# Reading a dipole from an energy error

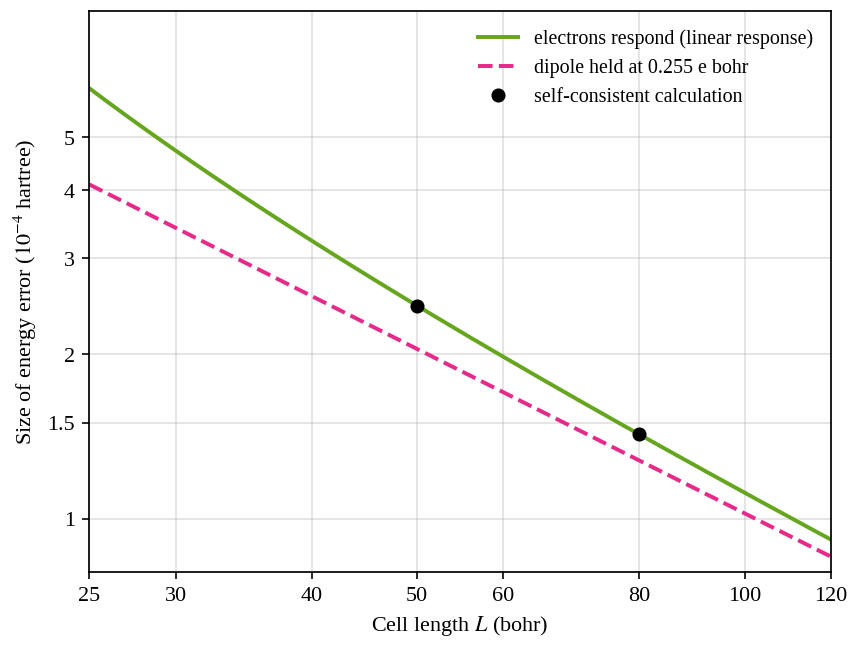

A thin slab with more positive charge towards one face and more negative towards the other has a dipole moment. In many computer calculations the slab is repeated at regular distances $L$, and the electric potential must return to the same value after each repeat. An isolated slab has different potentials on its two sides, so the repetition adds a false uniform field. The figure shows the resulting energy error for a simple model slab, not a real material: two sheets of positive charge and two electrons per cell.

The false field points along the dipole and stretches it from its isolated value, $M_0=0.255$ e bohr, to a larger value $M$. In atomic units, with $V$ the cell volume, the field has strength $4\pi M/V$ and lowers the energy by $2\pi M^2/V$. Stretching the electron cloud, like stretching a spring, costs half of field times extension, $2\pi M(M-M_0)/V$. The net error therefore has the size

$$
\frac{2\pi M^2}{V}-\frac{2\pi M(M-M_0)}{V}=\frac{2\pi M_0M}{V}.
$$

The dashed line shows what the error would be if the dipole stayed at $M_0$, namely $2\pi M_0^2/V$. Divide one by the other and nearly everything cancels:

$$
\frac{\text{solid}}{\text{dashed}}=\frac{M}{M_0}.
$$

The vertical axis is logarithmic, so equal gaps mean equal ratios. The gap between the curves is a gauge for the dipole, which is plotted nowhere.

Try it at $L=50$ bohr. Read the black point, then the dashed line directly below it. Their ratio is about 1.2, so the dipole has grown to about $1.2\times0.255\approx0.31$ e bohr.

Now follow the gap to the left. A shorter cell has a stronger false field, and the larger dipole strengthens that field further. **Estimate the dipole at $L=25$ bohr**, where the solid curve is a linear-response prediction. You should find about 0.38 e bohr.